# Office hours: the noise of an ideal diode

**Student:** Shot noise is $2qI$, and an unbiased diode has $I=0$. Is it silent, then?

**Lecturer:** No. The net current vanishes at $V=0$, but two opposite streams of carriers still flow. We need the noise of each stream, so let me state the premises.

1. $I$ and $V$ are positive in the forward direction, $q>0$ is the elementary charge, and $u=qV/kT$.
2. An event is a completed transfer of one charge $q$ through the diode. Forward events occur at rate $F_+$, backward events at rate $F_-$. All events are mutually independent.
3. The backward rate does not depend on bias, and the forward rate carries a Boltzmann factor:
$$F_-=\frac{I_0}{q},\qquad F_+=\frac{I_0}{q}\,e^{u}.$$
4. The terminal voltage is held constant, and the diode has no series resistance.
5. The frequency $f=\omega/2\pi$ is low: $\omega t_p\ll1$, where $t_p$ is the duration of the current pulse of one event. Also $hf\ll kT$.

The mean current is the difference of the two streams:
$$I=q(F_+-F_-)=I_0\left(e^{u}-1\right).$$
This is the ideal diode law, with saturation current $I_0$.

**Student:** Why must the voltage be held constant?

**Lecturer:** Because $F_+$ depends on $V$. If $V$ responded to each event, one event would change the rate of later ones, and premise 2 would fail. We are calculating the short-circuit current noise.

**Student:** And what about a carrier that crosses the junction and comes straight back? You don't count it.

**Lecturer:** It gives two opposite pulses, separated by some time $s$. Up to a phase, their joint Fourier transform is $q(1-e^{-i\omega s})$, with squared magnitude
$$q^2\left|1-e^{-i\omega s}\right|^2=4q^2\sin^2\frac{\omega s}{2}.$$
This tends to zero as $\omega s\to0$. We include the whole excursion in the pulse duration $t_p$, so premise 5 covers it.

## One stream

**Student:** Fine. Now derive $2qI$ for one stream, without quoting it.

**Lecturer:** Take events at constant rate $\lambda$ during a window of length $\tau$. By premise 5, each pulse acts as an impulse of area $q$. Divide the window into $M$ slots of length $\Delta t=\tau/M$, so short that slot $j$ contains $n_j=0$ or $1$ event. The probability of $n_j=1$ is $\lambda\Delta t$. The Fourier transform of the current is
$$X=q\sum_{j=1}^{M} n_j\,e^{-i\omega t_j}.$$
Write $\delta$ for the deviation from the mean. Then
$$\langle|\delta X|^2\rangle=q^2\sum_{j,k}\langle\delta n_j\,\delta n_k\rangle\,e^{-i\omega(t_j-t_k)}.$$
Different slots are independent, so the terms with $j\ne k$ vanish. For $j=k$ the phase factor is 1. Since $n_j^2=n_j$, the variance of one slot is $\lambda\Delta t-(\lambda\Delta t)^2$. Therefore
$$\langle|\delta X|^2\rangle=q^2M\,\lambda\Delta t\,(1-\lambda\Delta t)=q^2\lambda\tau\left(1-\frac{\lambda\tau}{M}\right)\;\longrightarrow\;q^2\lambda\tau$$
as $M\to\infty$.

**Student:** That isn't a spectral density yet.

**Lecturer:** The convention is one-sided: integrating $S$ over positive frequencies gives the variance of the current. Hence
$$S=\lim_{\tau\to\infty}\frac{2}{\tau}\langle|\delta X|^2\rangle=2q^2\lambda .$$
The mean current of this stream is $q\lambda$, so $S=2q\,(q\lambda)$.

**Student:** I distrust that factor 2. Can you check it without the definition?

**Lecturer:** Count the charge that arrives during $\tau$. Setting $\omega=0$ above gives its variance, $q^2\lambda\tau$. The current averaged over $\tau$ then has variance $q^2\lambda/\tau$.

Now use the spectrum. Averaging over $\tau$ multiplies $S$ by $[\sin(\pi f\tau)/(\pi f\tau)]^2$. In the impulse limit, with $x=\pi f\tau$, the variance is
$$\int_0^\infty 2q^2\lambda\left[\frac{\sin(\pi f\tau)}{\pi f\tau}\right]^2df=\frac{2q^2\lambda}{\pi\tau}\int_0^\infty\frac{\sin^2x}{x^2}\,dx=\frac{2q^2\lambda}{\pi\tau}\cdot\frac{\pi}{2}=\frac{q^2\lambda}{\tau}.$$
The two results agree, so the factor 2 is right.

## Two streams

**Student:** The streams flow in opposite directions. Shouldn't their noise subtract too?

**Lecturer:** Their means subtract. For the fluctuations, write $X=X_+-X_-$:
$$\langle|\delta X|^2\rangle=\langle|\delta X_+|^2\rangle+\langle|\delta X_-|^2\rangle-2\,\mathrm{Re}\,\langle\delta X_+\,\delta X_-^*\rangle .$$
The last term vanishes because the streams are independent. The spectra therefore add:
$$S_I=2q^2(F_++F_-).$$
From the diode law, $qF_+=I+I_0$, while $qF_-=I_0$. So
$$\boxed{S_I=2q\,(I+2I_0)}$$

At $V=0$ this gives $S_I=4qI_0$. The unbiased diode is not silent.

## The Nyquist limit

**Student:** At $V=0$ the diode is in equilibrium. Nyquist's theorem then fixes its noise, and you never used that theorem.

**Lecturer:** So it is a test. For $hf\ll kT$, the theorem says that a conductance $g$ in equilibrium at temperature $T$ has short-circuit current noise $4kTg$. The differential conductance of our diode is
$$g=\frac{dI}{dV}=\frac{q}{kT}\,I_0e^{u}=\frac{q(I+I_0)}{kT}.$$
At zero bias, $g_0=qI_0/kT$, and
$$4kTg_0=4qI_0=S_I(V=0).$$
Counting charges has reproduced Nyquist's result.

**Student:** Couldn't that be an accident? Any exponential might have worked.

**Lecturer:** Try it. Replace the exponent by $qV/(nkT)$ and leave the other premises alone. The streams at $V=0$ are unchanged, so counting still gives $4qI_0$. The conductance becomes $g_0=qI_0/(nkT)$, and therefore
$$4qI_0=n\cdot4kTg_0 .$$
Agreement with Nyquist requires $n=1$. The test is sensitive to the Boltzmann factor in premise 3.

## Forward bias

**Student:** Then let me use $4kTg$ under forward bias as well.

**Lecturer:** The theorem requires equilibrium, and a biased diode carrying a steady current is not in equilibrium. Use the counting result. Since $2kTg=2q(I+I_0)$,
$$S_I=2kTg+2qI_0 .$$
The first term is the noise of the forward stream, and the second is that of the backward stream. At $V=0$ they are equal, and together they make $4kTg_0$. Forward bias increases the first term and leaves the second unchanged.

**Student:** So the ratio to the thermal value falls?

**Lecturer:** Yes. Divide by $4kTg$:
$$\frac{S_I}{4kTg}=\frac{I+2I_0}{2(I+I_0)}=\frac{1+e^{-u}}{2}.$$
This equals 1 at $V=0$ and decreases towards $\tfrac12$ as $u\to\infty$. At strong forward bias, $e^{-u}\ll1$, we get
$$S_I\simeq2qI\simeq2kTg,$$
which is half the thermal noise of a conductance $g$ at the same temperature.

Compare the full noise $S_I$ with $2qI$, the shot noise of the net current alone: the plot shows both, divided by $4kTg$, against the forward bias $u$. At $u=0$ the full noise equals the thermal value, while $2qI$ vanishes. As the bias grows, the two curves approach one half from opposite sides.

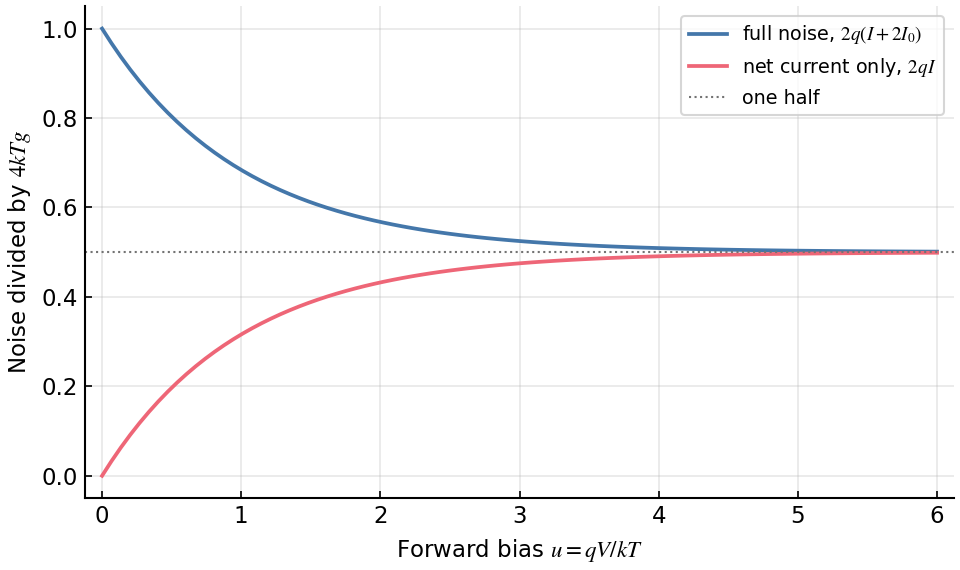

**Student:** Where did the other half go?

**Lecturer:** The bias dependence of the forward stream sets $g$. In equilibrium, an equally strong backward stream doubles the noise. At strong forward bias, the backward stream is too weak to do that.

## A silicon diode at forward current

**Student:** Give me numbers, for a silicon diode at 1 mA.

**Lecturer:** Take a model silicon diode at 300 K that obeys our premises, with an assumed saturation current of 10⁻¹⁴ A. The voltage follows from the diode law:
$$V=\frac{kT}{q}\ln\left(1+\frac{I}{I_0}\right),$$
which is 0.655 V. The differential conductance $g=q(I+I_0)/kT$ is 38.7 mA/V.

The noise and its thermal comparison are:

| Quantity | Value in A²/Hz |
|---|---|
| Diode, $2q(I+2I_0)$ | 3.20 × 10⁻²² |
| Equilibrium conductance $g$ at the same $T$, $4kTg$ | 6.41 × 10⁻²² |

**Student:** Is the ratio really one half?

**Lecturer:** It is 0.500. It exceeds one half by $I_0/[2(I+I_0)]$, which is 5.00 × 10⁻¹² here.

Now choose a band of width $B$ = 10000 Hz within the low-frequency range of premise 5. The rms noise current $\sqrt{S_IB}$ of the model diode is 1.79 nA. The equilibrium conductance would give 2.53 nA, larger by a factor of 1.41, which is $\sqrt2$ to the digits shown.